# Two conductivities from the hot centre of a filament

**Lecturer:** Take a model cell with a 5 nm HfO2 layer between thick TiN electrodes. A conducting cylinder of length $L$ and radius $a$ crosses the oxide, and the power $P$ is released uniformly in it. Three such cells differ in $a$ alone. The readings below were made for this exercise. They give the mid-point rise $\Delta T$ above the temperature far inside the electrodes, at $P=$ 10 µW.

| Cell | $a$ (nm) | $\Delta T$ (K) |
|---|---|---|
| 1 | 1.5 | 366 |
| 2 | 4.0 | 67.1 |
| 3 | 2.5 | 149 |

Each $\Delta T$ has an independent relative standard error $s=$ 2 %, rounding included. $P$ and $L$ are taken as free of error. Find the filament conductivity $k$ and the electrode conductivity $k_e$.

**Student:** Two unknowns? I would take one cell, put the electrodes at ambient temperature and solve for $k$.

**Lecturer:** That sets the rise of the contacts to zero, although heat must spread from them into the electrodes. Let us calculate that rise. The premises are steady heat flow, constant $k$ and $k_e$, no heat through the oxide, no thermal resistance at the interfaces and no heat released in the electrodes. Each contact is an isothermal disc on a half-space. Start with the filament.

**Student:** By symmetry no heat crosses the mid-plane. At distance $z$ from it, the heat flowing outwards is $Pz/L$. So the centre lies above the contacts by

$$\int_0^{L/2}\frac{Pz}{L\,\pi a^2k}\,dz=\frac{PL}{8\pi a^2k}.$$

**Lecturer:** Now the electrode. Let heat $Q$ enter through the disc. A surface element that supplies $q\,dA$ raises the surface temperature at distance $d$ by $q\,dA/(2\pi k_e d)$, because its heat spreads over hemispheres. Try the flux density

$$q(r)=\frac{Q}{2\pi a\sqrt{a^2-r^2}},$$

which integrates to $Q$ over the disc.

**Student:** That flux diverges at the rim. Why should it give a uniform temperature?

**Lecturer:** Pick any point of the disc and sum along the chords through it. In polar coordinates about that point, $dA/d$ becomes $dt\,d\varphi$, with $\varphi$ from $0$ to $\pi$ and $t$ measured along the chord from its middle. On a chord of half-length $h$, $a^2-r^2=h^2-t^2$, and

$$\int_{-h}^{h}\frac{dt}{\sqrt{h^2-t^2}}=\pi$$

for every $h$. The rise is therefore the same at every point:

$$\frac{1}{2\pi k_e}\,\frac{Q}{2\pi a}\,\pi\cdot\pi=\frac{Q}{4ak_e}.$$

**Student:** But the flux in your filament is uniform over its cross-section. The two fluxes don't match at the contact.

**Lecturer:** Correct. The model matches the contact temperature and the total heat, not the flux point by point. That is part of the isothermal-disc premise.

**Student:** Then I add $P/(4ak_e)$ for each of the two electrodes.

**Lecturer:** Each electrode receives $Q=P/2$, and the path from the centre to ambient passes through one contact. The two halves are parallel paths, so their contact rises do not add:

$$\Delta T=P\left[\frac{L}{8\pi a^2k}+\frac{1}{8ak_e}\right].$$

## Separating the unknowns

**Student:** One reading fixes one combination of $k$ and $k_e$, so I need two radii.

**Lecturer:** Multiply by $8a/P$ and define

$$y=\frac{8a\,\Delta T}{P},\qquad x=\frac{L}{\pi a},\qquad y=\frac{x}{k}+\frac{1}{k_e}.$$

This is a straight line with slope $1/k$ and intercept $1/k_e$. Use cells 1 and 2, and keep cell 3 as a check.

**Student:** I get $x_1=$ 1.06, $x_2=$ 0.398, $y_1=$ 0.439 m K/W and $y_2=$ 0.215 m K/W. Then

$$\frac1k=\frac{y_1-y_2}{x_1-x_2},\qquad \frac1{k_e}=\frac{x_1y_2-x_2y_1}{x_1-x_2}.$$

So $k=$ 2.95 W/(m K) and $k_e=$ 12.5 W/(m K). With 2 % data, I'd quote both to 2 %.

## How the errors carry through

**Lecturer:** Both results contain differences. The standard error of $y_i$ is $sy_i$. To first order in $s$, independent errors give

$$\frac{\sigma_k}{k}=s\,\frac{\sqrt{y_1^2+y_2^2}}{y_1-y_2},\qquad
\frac{\sigma_{k_e}}{k_e}=s\,\frac{\sqrt{(x_2y_1)^2+(x_1y_2)^2}}{x_1y_2-x_2y_1}.$$

**Student:** That is 4.4 % for $k$ and 11 % for $k_e$. Both exceed the error of the data, and $k_e$ fares worse. Then a prediction for cell 3 must be poor as well.

**Lecturer:** That does not follow, because the two errors come from the same two readings. Raise $y_1$ alone: the slope rises and the intercept falls. Raise $y_2$ alone: the slope falls and the intercept rises. The errors of $1/k$ and $1/k_e$ are thus anticorrelated. Write the prediction directly in terms of the data:

$$y_3=w\,y_1+(1-w)\,y_2,\qquad w=\frac{x_3-x_2}{x_1-x_2},$$

$$\frac{\sigma_{y_3}}{y_3}=s\,\frac{\sqrt{w^2y_1^2+(1-w)^2y_2^2}}{y_3}.$$

**Student:** With $w=$ 0.36, the predicted rise is 148 K, with a relative error of 1.4 %. Had I combined the errors of $1/k$ and $1/k_e$ as if independent, I would have claimed 4.3 %.

The relative standard error of the predicted $\Delta T_3$ is plotted against the radius $a_3$, with the readings of cells 1 and 2 and their error $s=$ 2 % held fixed. Between the two measured radii the prediction is more precise than a single reading; outside them it is less precise. Treating the errors of $1/k$ and $1/k_e$ as independent gives too large an error over the whole range shown.

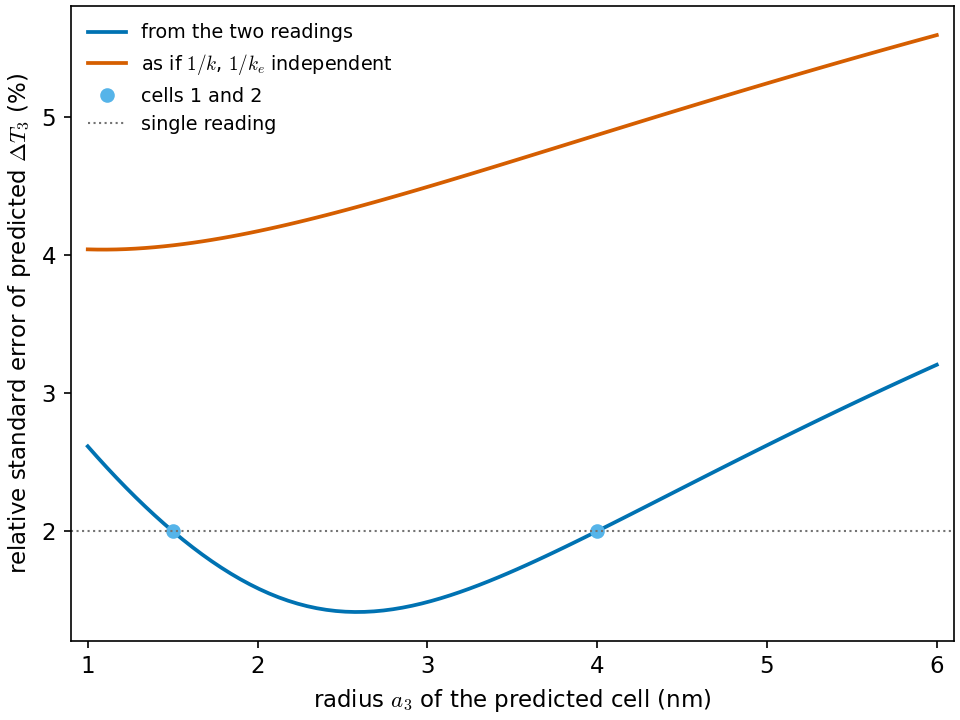

**Lecturer:** Compare it with the reading.

**Student:** The reading is 149 K. The difference is 1.2 K, and its standard error, from reading and prediction together, is 3.6 K. The check passes, so the radii must be right too.

**Lecturer:** Test that claim. Suppose every true radius is $(1+\epsilon)$ times the listed one. What happens to the line?

**Student:** Each $y$ is multiplied by $1+\epsilon$ and each $x$ is divided by it. The slope gains a factor $(1+\epsilon)^2$ and the intercept a factor $1+\epsilon$. Hence

$$k\to\frac{k}{(1+\epsilon)^2},\qquad k_e\to\frac{k_e}{1+\epsilon}.$$

The weight $w$ stays the same. The predicted $y_3$ gains $1+\epsilon$, but so does $a_3$, and $\Delta T_3=Py_3/(8a_3)$ does not move. The check cannot see a common error in the radii.

**Lecturer:** So it must enter separately. For this exercise, let $\epsilon$ have mean zero and standard error $\sigma_\epsilon=$ 5 %, independent of the temperature errors. To first order,

$$\left(\frac{\sigma_k}{k}\right)^2_{\rm tot}=\left(\frac{\sigma_k}{k}\right)^2+4\sigma_\epsilon^2,\qquad
\left(\frac{\sigma_{k_e}}{k_e}\right)^2_{\rm tot}=\left(\frac{\sigma_{k_e}}{k_e}\right)^2+\sigma_\epsilon^2.$$

**Student:** Then the answers are

- $k=$ 2.95 ± 0.32 W/(m K),
- $k_e=$ 12.5 ± 1.5 W/(m K).

For $k$ the radius contributes more than the thermometry; for $k_e$ it is the other way round.

**Lecturer:** Yes. These are conductivities of the model cell, inferred from made-up readings under the stated premises. They are not measured properties of HfO2 or TiN.